## Worked problem: trapped charge and centroid from photo-I-V shifts

### Statement

A metal–oxide–silicon capacitor has a model SiO₂ film of thickness $t$ = 100 nm and assumed relative permittivity $\varepsilon_r$ = 3.9. Electrons are captured on water-related traps in the film. The coordinate $x$ runs from the gate, $x=0$, to the silicon, $x=t$, and the field $E$ is positive when it points from gate to silicon.

Internal photoemission of electrons is recorded under the same illumination before and after trap filling. The table lists the gate voltage needed to reach a fixed magnitude of photocurrent; level B is a higher current than level A. The readings are made up for this exercise.

| Gate polarity | Current level | Before filling (V) | After filling (V) |
|---|---|---|---|
| positive | A | 12.0 | 16.1 |
| positive | B | 18.0 | 22.1 |
| negative | A | −14.0 | −17.2 |
| negative | B | −20.0 | −23.2 |

The following premises hold:

- At positive gate voltage the electrons are emitted from the silicon, and at negative gate voltage from the gate.
- For each polarity the photocurrent is a strictly monotonic function of the oxide field at the emitting contact. The added charge lies beyond the emission barrier at either contact.
- The trapped charge stays constant while a curve is recorded. Charge that was present before filling is unchanged.
- The work-function difference and the voltage drop in the silicon are the same in the two readings of each pair.
- The charge varies along $x$ only.

(a) Derive the added charge per area $Q$ and its centroid $\bar x$ from the two voltage shifts.

(b) Find the number of trapped electrons per area, $N$, and $\bar x$.

(c) Find the smallest $N$ compatible with the positive-gate shift alone.

(d) Each shift has an independent standard uncertainty $s$ = 0.05 V, while $t$ and $\varepsilon_r$ are taken as fixed. Decide whether the charge can be symmetric about the middle of the film, rejecting symmetry if $\bar x$ differs from $t/2$ by more than three standard uncertainties.

(e) Show by an example that the two shifts do not determine the charge profile.

### Solution

**(a) Derivation.** Let $\rho(x)$ be the added charge density, with

$$Q=\int_0^t\rho\,dx,\qquad \bar x=\frac1Q\int_0^t x\,\rho\,dx .$$

Let $\delta E(x)$ be the field after filling minus the field before filling, taken between two readings of a pair. Unchanged charge drops out of this difference, so Gauss's law with $\varepsilon=\varepsilon_r\varepsilon_0$ gives

$$\delta E(x)=\delta E(0)+\frac1\varepsilon\int_0^x\rho(u)\,du .$$

The work-function difference and the silicon drop cancel as well. The change of gate voltage is therefore the integral of $\delta E$ across the oxide. Exchanging the order of integration in the double integral yields

$$\Delta V=\int_0^t\delta E\,dx=t\,\delta E(0)+\frac1\varepsilon\int_0^t(t-u)\rho(u)\,du
=t\,\delta E(0)+\frac{Q(t-\bar x)}{\varepsilon}.$$

At the silicon, $\delta E(t)=\delta E(0)+Q/\varepsilon$. Eliminating $\delta E(0)$ gives the equivalent form

$$\Delta V=t\,\delta E(t)-\frac{Q\bar x}{\varepsilon}.$$

Equal photocurrents mean equal fields at the emitting contact. For positive gate voltage this is $\delta E(t)=0$, and for negative gate voltage it is $\delta E(0)=0$. Hence

$$\Delta V^+=-\frac{Q\bar x}{\varepsilon},\qquad \Delta V^-=+\frac{Q(t-\bar x)}{\varepsilon}.$$

Neither shift depends on the chosen current, so each curve moves parallel to the voltage axis. Subtraction removes $\bar x$:

$$\boxed{Q=\frac{\varepsilon\,(\Delta V^--\Delta V^+)}{t}}$$

Inserting this in $\bar x=-\varepsilon\,\Delta V^+/Q$ gives, for $\Delta V^+\neq0$ and $Q\neq0$,

$$\boxed{\frac{\bar x}{t}=\frac{\Delta V^+}{\Delta V^+-\Delta V^-}=\frac{1}{1-\Delta V^-/\Delta V^+}}$$

The permittivity cancels from the centroid but scales the charge.

**(b) Charge and centroid.** At level A the shifts are

- $\Delta V^+$ = 16.1 V − 12.0 V = 4.1 V,
- $\Delta V^-$ = (−17.2 V) − (−14.0 V) = -3.2 V.

Level B gives the same two values, as the parallel displacement requires.

The permittivity is $\varepsilon$ = 3.45 × 10⁻¹³ C/(V cm), and the thickness is 1.00 × 10⁻⁵ cm. Therefore

$Q$ = (3.45 × 10⁻¹³ C/(V cm)) × (-7.3 V) / (1.00 × 10⁻⁵ cm) = −2.52 × 10⁻⁷ C/cm².

The negative sign agrees with electron capture. With the elementary charge $q$ = 1.602 × 10⁻¹⁹ C,

$N=-Q/q$ = **1.57 × 10¹² cm⁻²**.

The centroid follows from the ratio of the voltages:

$\bar x$ = (100 nm) × (4.1 V) / (7.3 V) = **56.2 nm from the gate**.

Its distance from the silicon is 43.8 nm.

**(c) Bound from one polarity.** The positive-gate shift fixes the product $N\bar x=\varepsilon\,\Delta V^+/q$. Since the added charge consists of electrons alone, $\rho$ has one sign and $\bar x\le t$. Thus

$$N\ge N_{\min}=\frac{\varepsilon\,\Delta V^+}{q\,t}.$$

Numerically, $N_{\min}$ = 8.84 × 10¹¹ cm⁻². This bound corresponds to all the charge lying in the limit $\bar x\to t$. The value found in (b) is larger by the factor $t/\bar x$ = 1.78. The negative-gate curve supplies the second equation that separates $N$ from $\bar x$.

The plot below shows the $N$ that each shift alone would require for a given centroid, with $t$ = 100 nm, $\varepsilon_r$ = 3.9, $\Delta V^+$ = 4.1 V and $\Delta V^-$ = -3.2 V held fixed. The positive-gate relation falls towards $N_{\min}$ as the centroid approaches the silicon, while the negative-gate relation rises. They cross only once, at $\bar x$ = 56.2 nm and $N$ = 1.57 × 10¹² cm⁻², the values found in (b).

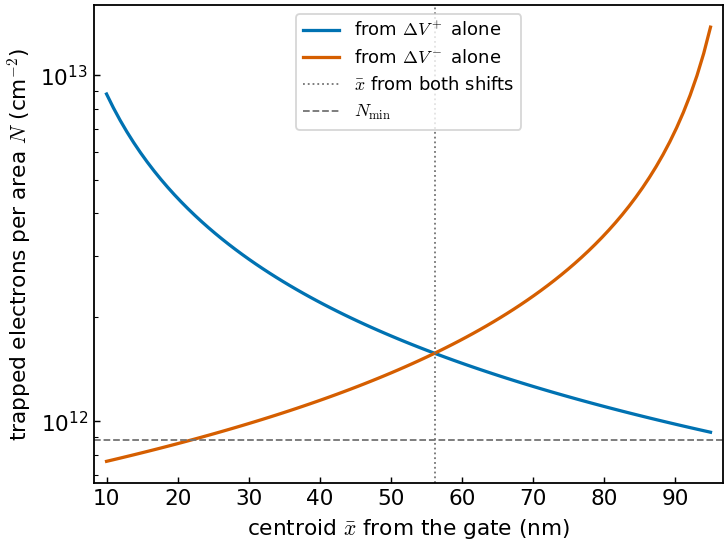

**(d) Uncertainty and symmetry.** Write $a=\Delta V^+$ and $b=-\Delta V^-$, so that $\bar x=ta/(a+b)$. The derivatives are

$$\frac{\partial\bar x}{\partial a}=\frac{tb}{(a+b)^2},\qquad
\frac{\partial\bar x}{\partial b}=-\frac{ta}{(a+b)^2}.$$

First-order propagation of the two independent uncertainties gives

$$s_{\bar x}=\frac{t\,s\sqrt{a^2+b^2}}{(a+b)^2},\qquad
s_N=\frac{\sqrt2\,\varepsilon s}{q\,t}.$$

The results are $s_{\bar x}$ = 0.49 nm and $s_N$ = 1.5 × 10¹⁰ cm⁻².

A charge profile symmetric about the middle of the film has $\bar x=t/2$, which requires $\Delta V^-=-\Delta V^+$. The measured centroid lies 6.16 nm beyond the middle, on the silicon side. This is 13 standard uncertainties, more than the three allowed, so symmetry is rejected.

**(e) Two profiles with the same shifts.** Compare one sheet of $N$ electrons per area at $\bar x$ with two sheets of $N/2$ each at $\bar x-d$ and $\bar x+d$. For a chosen $d$ = 20 nm the two sheets lie at 36.2 nm and 76.2 nm, both inside the film. Their total charge is $-qN=Q$, and their centroid is

$$\frac{(\bar x-d)+(\bar x+d)}{2}=\bar x .$$

Both profiles therefore produce $\Delta V^+$ = 4.1 V and $\Delta V^-$ = -3.2 V. The pair of shifts determines the total charge and its first moment, but leaves the spread about the centroid undetermined.